A diode carries 25 A forward for a time $t_p$, starting empty. The current is then ramped down through zero and into reverse. In a simple model that treats the stored charge as a single quantity, the charge runs out at time $T$, where a function $F(t)$ is zero. $F$ is minus the charge, up to a constant factor. Its graph against $t$ curves upwards everywhere, like a bowl, and has a second zero at a negative time, which has no physical meaning.

Newton's method looks for a zero by following the tangent at a starting point to where that tangent reaches zero. Each vertical slice of the figure shows the landmarks of one such bowl.

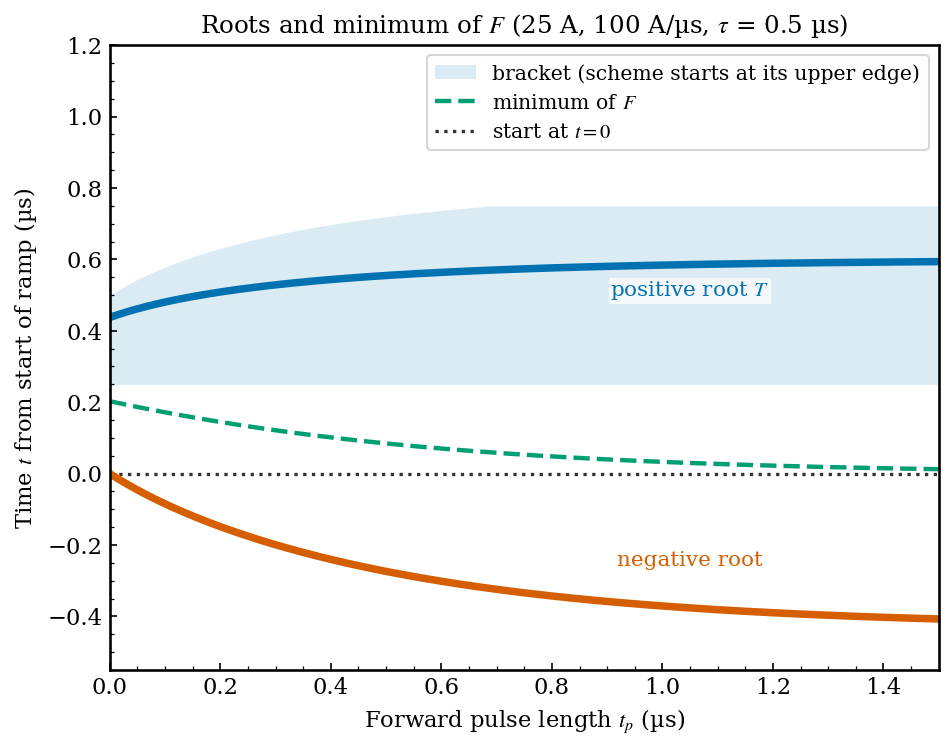

**Newton's method starts on the dotted line, once for $t_p=0.2$ µs and once for $t_p=1.4$ µs. Where does the first step lead?**

A. Up towards the blue curve in both cases  
B. Down in both cases, less far for the longer pulse  
C. Down past the orange curve in both cases, much further for the longer pulse  
D. Down in both cases, stopping short of the orange curve

**Answer: C.** Compare the dotted line with the dashed one: their order tells you that $F$ is still falling at the start. $F$ is also negative there, as it is everywhere between its zeros, so the tangent reaches zero only at an earlier time. With lifetime $\tau=0.5$ µs, the step lands at $\tau(1-e^{t_p/\tau})$: about $-0.25$ µs for the short pulse and $-7.7$ µs for the long one, far below the frame.

**Why the others fail**

- **A** needs a rising tangent, so the start would have to lie above the dashed curve.
- **B** confuses being near the minimum with being near a zero. Close to the bottom of the bowl the tangent is almost flat, so it travels far before reaching zero.
- **D** would put the tangent's zero where $F$ is negative. But a bowl never dips below its tangent.